# Ordering composition and entropy normalisation in the modified quasi-chemical model

A silicide melt can be modelled as a liquid in which metal atoms and silicon atoms prefer each other as neighbours. Two questions about such a model are treated here. At which composition is the order strongest, and how much configurational entropy is left there? This tutorial answers both for a model melt of a metal M (component A) and silicon (component B), by two different methods.

## Conventions and bond bookkeeping

All amounts refer to one mole of atoms, so $x_A+x_B=1$. Each A atom has $Z_A$ nearest-neighbour bonds and each B atom has $Z_B$. Both coordination numbers are positive model parameters that do not depend on composition. The amounts of pairs are $n_{AA}$, $n_{BB}$ and $n_{AB}$, in moles of pairs per mole of atoms. The symbol $S$ denotes the configurational entropy of mixing.

An A–A pair uses two bond ends of A atoms and an A–B pair uses one. Counting bond ends gives

$$Z_A x_A = 2n_{AA}+n_{AB},\qquad Z_B x_B = 2n_{BB}+n_{AB}.$$

The total amount of pairs is therefore $P=(Z_A x_A+Z_B x_B)/2$. Define the pair fractions $X_{ij}=n_{ij}/P$ and the coordination-equivalent fractions

$$Y_A=\frac{Z_A x_A}{Z_A x_A+Z_B x_B},\qquad Y_B=1-Y_A .$$

The balances then read

$$X_{AA}=Y_A-\tfrac12X_{AB},\qquad X_{BB}=Y_B-\tfrac12X_{AB}.$$

The degree of order is measured by $X_{AB}$. Order is complete when $X_{AB}=1$, that is, when every pair is an A–B pair.

## The result

Maximum order falls at

$$x_B=\frac{Z_A}{Z_A+Z_B}.$$

In the limit of complete order the entropy there is

$$S_{\rm ord}=-R\,(x_A\ln x_A+x_B\ln x_B)-R\,Z_A x_A\ln 2 .$$

It vanishes if

$$Z_A x_A=Z_B x_B=-\frac{x_A\ln x_A+x_B\ln x_B}{\ln 2}.$$

## Route 1: count arrangements, then minimise the Gibbs energy

**Step 1: count.** Take $N$ atoms. The atoms can be placed in $N!/(N_A!\,N_B!)$ ways. If pairs were placed independently, with the two orientations A–B and B–A equally frequent, their number of arrangements would be

$$\Gamma=\frac{(PN)!}{(n_{AA}N)!\,(n_{BB}N)!\,[(n_{AB}N/2)!]^2}.$$

Pairs that share an atom are not independent. The model deals with this by a normalisation: it divides $\Gamma$ by its value $\Gamma^*$ for random pairing, where $X_{AA}=Y_A^2$, $X_{BB}=Y_B^2$ and $X_{AB}=2Y_AY_B$. The count is then

$$W=\frac{N!}{N_A!\,N_B!}\,\frac{\Gamma}{\Gamma^*},$$

and random pairing gives the ideal entropy of mixing.

**Step 2: take logarithms.** For large $N$, Stirling's formula gives

$$\frac{\ln\Gamma}{PN}=-X_{AA}\ln X_{AA}-X_{BB}\ln X_{BB}-X_{AB}\ln\frac{X_{AB}}{2},$$

$$\frac{\ln\Gamma^*}{PN}=-2Y_A\ln Y_A-2Y_B\ln Y_B .$$

The balances give $2Y_A=2X_{AA}+X_{AB}$ and $2Y_B=2X_{BB}+X_{AB}$. Inserting these in the second line and combining the logarithms yields

$$S=-R\sum_i x_i\ln x_i-RP\left[X_{AA}\ln\frac{X_{AA}}{Y_A^2}+X_{BB}\ln\frac{X_{BB}}{Y_B^2}+X_{AB}\ln\frac{X_{AB}}{2Y_AY_B}\right].$$

**Step 3: minimise.** Let $\Delta g<0$ be the Gibbs energy change, apart from configurational entropy, of the exchange

$$(\text{A–A})+(\text{B–B})\rightarrow 2(\text{A–B}),$$

per mole of exchanges as written. One exchange makes two A–B pairs, so the Gibbs energy of mixing is $G=\tfrac12PX_{AB}\,\Delta g-TS$. At fixed temperature, pressure and composition, $X_{AA}$ and $X_{BB}$ each fall by half the increase of $X_{AB}$. Hence

$$\frac1P\frac{\partial G}{\partial X_{AB}}=\frac{\Delta g}{2}+RT\ln\frac{X_{AB}}{2\sqrt{X_{AA}X_{BB}}}=0 .$$

The next derivative is $RT\,[1/X_{AB}+1/(4X_{AA})+1/(4X_{BB})]>0$, so this point is a minimum. With $q=e^{\Delta g/RT}$, which lies between 0 and 1, the condition becomes

$$q\,X_{AB}^2=4X_{AA}X_{BB}.$$

**Step 4: locate the maximum order.** Inserting the balances gives a quadratic equation for $X_{AB}$. Its larger root exceeds 1 and would make a pair amount negative. The other root is

$$X_{AB}=\frac{4Y_AY_B}{1+\sqrt{1-4Y_AY_B(1-q)}}.$$

When the product $Y_AY_B$ grows, the numerator grows and the denominator shrinks. So $X_{AB}$ peaks where $Y_AY_B$ peaks, at $Y_A=Y_B=\tfrac12$. This means $Z_A x_A=Z_B x_B$, and with $x_A=1-x_B$ it gives

$$x_B=\frac{Z_A}{Z_A+Z_B}.$$

The peak height is $1/(1+\sqrt q)$. It tends to 1 as $\Delta g/RT\to-\infty$, which is the limit of complete order.

**Step 5: evaluate the entropy.** In that limit the A–A and B–B terms vanish, because $X\ln X\to0$ as $X\to0$. The A–B term is $\ln[1/(2\cdot\tfrac14)]=\ln2$. At the ordering composition $P=Z_A x_A$, so

$$S_{\rm ord}=-R\sum_i x_i\ln x_i-RZ_A x_A\ln2 .$$

**Step 6: read off the sign.** For $Z_A=Z_B=Z$ the ordering composition is $x_B=\tfrac12$, and

$$S_{\rm ord}=R\ln2\left(1-\frac Z2\right).$$

This is negative for $Z>2$. By Boltzmann's relation a negative $S$ means $W<1$, which no number of real arrangements can be. Setting $S_{\rm ord}=0$ gives the vanishing condition stated above.

## Route 2: mass action, then integrate the heat

This route uses the bond-end balances but no count of arrangements. It starts from a melt at infinite temperature and tracks the entropy lost on cooling.

**Step 1: find the composition from the bond ends.** Pair amounts cannot be negative, so the balances require

$$X_{AB}\le 2\min(Y_A,Y_B)\le1 .$$

Complete order needs equality throughout, hence $Y_A=Y_B=\tfrac12$. Again $Z_A x_A=Z_B x_B$, and $x_B=Z_A/(Z_A+Z_B)$. At every other composition some bond ends of one component must meet their own kind.

**Step 2: apply mass action.** Treat the pairs as ideal reacting species. Let the exchange have a constant enthalpy $\omega<0$ and no entropy change apart from the configurational one. Then

$$\frac{X_{AB}^2}{X_{AA}X_{BB}}=C\,e^{-\omega/RT}.$$

At infinite temperature the pairs are random, with $X_{AB}=2Y_AY_B$, which fixes $C=4$. At the ordering composition $X_{AA}=X_{BB}=(1-X)/2$, where $X$ is short for $X_{AB}$. Taking the square root gives

$$\frac{X}{1-X}=e^{t},\qquad t=-\frac{\omega}{2RT}.$$

Cooling from infinite temperature towards zero raises $t$ from 0 to infinity and $X$ from $\tfrac12$ to 1.

**Step 3: convert heat to entropy.** The enthalpy of mixing is $H=\tfrac12PX\omega$. At constant pressure and composition, reversible cooling obeys $dS=dH/T$. With $1/T=-2Rt/\omega$ this becomes

$$dS=-RP\,t\,dX=-RP\ln\frac{X}{1-X}\,dX .$$

The starting value is the ideal entropy of mixing. Integrating from $\tfrac12$ to $X$ gives

$$S(X)=-R\sum_i x_i\ln x_i-RP\,[\ln2+X\ln X+(1-X)\ln(1-X)].$$

**Step 4: cool to complete order.** As $X\to1$ the last two terms vanish. With $P=Z_A x_A$ the result is

$$S_{\rm ord}=-R\sum_i x_i\ln x_i-RZ_A x_A\ln2,$$

as in Route 1.

**Step 5: balance the entropy account.** Mixing supplies $-R\sum x_i\ln x_i$, and ordering removes $R\ln2$ per mole of pairs. For $Z_A=Z_B=Z$ the supply is $R\ln2$ and the removal is $(Z/2)R\ln2$, so the account is overdrawn when $Z>2$. It closes at zero if the amount of pairs is $Z_A x_A=-(\sum x_i\ln x_i)/\ln2$.

With this choice the finite-temperature entropy simplifies to

$$S(X)=-RZ_A x_A\,[X\ln X+(1-X)\ln(1-X)],$$

which is positive for every $X$ between $\tfrac12$ and 1.

## Numbers for the model silicide melt

Choosing the ordering composition fixes the ratio of the coordination numbers, and $S_{\rm ord}=0$ fixes their size. For three assumed ordering compositions the result is:

| Order at | $x_{\rm Si}$ | $Z_{\rm M}$ | $Z_{\rm Si}$ |
|---|---|---|---|
| M₃Si | 1/4 | 1.08 | 3.25 |
| M₂Si | 1/3 | 1.38 | 2.75 |
| MSi | 1/2 | 2.00 | 2.00 |

To four figures, order at M₂Si needs $Z_{\rm Si}=$ 2.755 and $Z_{\rm M}=$ 1.377. The larger number belongs to the minority component, because $Z_{\rm M}x_{\rm M}=Z_{\rm Si}x_{\rm Si}$.

Compare this with larger coordination numbers:

- **Order at MSi.** With an assumed $Z_{\rm M}=Z_{\rm Si}=$ 6, the fully ordered melt has $S_{\rm ord}=$ −11.5 J/(mol K).
- **Order at M₂Si.** With assumed values $Z_{\rm M}=$ 3 and $Z_{\rm Si}=$ 6, it has $S_{\rm ord}=$ −6.23 J/(mol K).

The defect can also appear at finite temperature. Take the M₂Si composition at 1800 K with an assumed exchange enthalpy $\omega=$ −80 kJ/mol. Then $X=$ 0.935, whichever of the two sets of coordination numbers is used. The larger set gives $S=$ −2.25 J/(mol K), which is negative. The normalised set gives $S=$ 1.83 J/(mol K), which is positive.

The configurational entropy $S$ is plotted against the silicon fraction at 1800 K with $\Delta g=\omega=$ −80 kJ/mol, for the larger set ($Z_{\rm M}=$ 3, $Z_{\rm Si}=$ 6) and the normalised set ($Z_{\rm M}=$ 1.38, $Z_{\rm Si}=$ 2.75). Both curves dip near the M₂Si composition, where order is strongest. The larger set falls below zero there, while the normalised set stays positive.

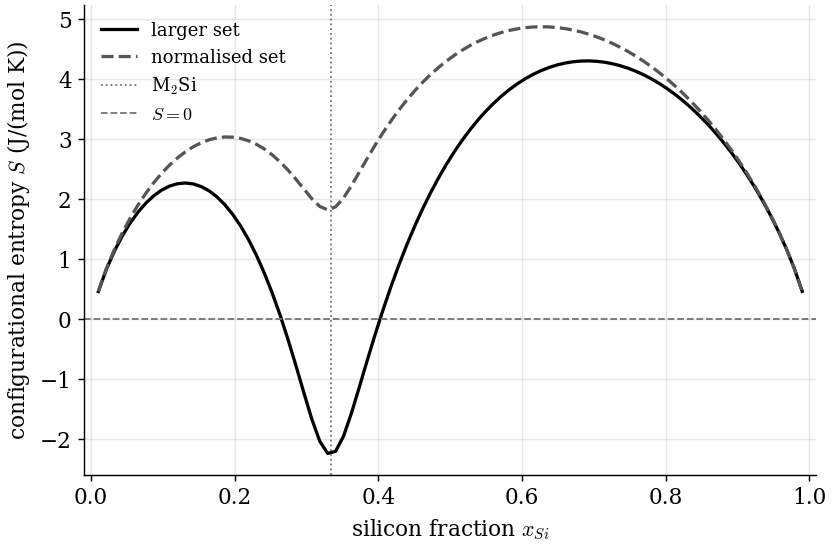

Changing the coordination numbers also changes the enthalpy. At complete order $H=\tfrac12Z_A x_A\,\omega$. If both coordination numbers are multiplied by a factor $f$, dividing $\omega$ by $f$ keeps this enthalpy unchanged.

## What each route assumes

**Both routes** assume fixed coordination numbers, the bond-end balances and ideal mixing entropy for random pairs. Setting $S_{\rm ord}=0$ is a further choice: it assigns zero configurational entropy to the fully ordered melt.

**Route 1** assumes:

- the normalised pair count $W$, with $N$ large enough for Stirling's formula;
- equilibrium at fixed temperature, pressure and composition;
- a negative $\Delta g$ that does not depend on composition. It may depend on temperature, and $S$ is then the configurational part of the entropy of mixing.

**Route 2** assumes:

- mass action between ideal pair species at all temperatures;
- a constant negative $\omega$, with no other entropy change in the exchange;
- a reversible path along which the model melt stays a single liquid down to the limit of zero temperature.

Route 1 derives the mass-action law from its count. Route 2 takes that law as a premise and recovers the entropy at the ordering composition from the heat.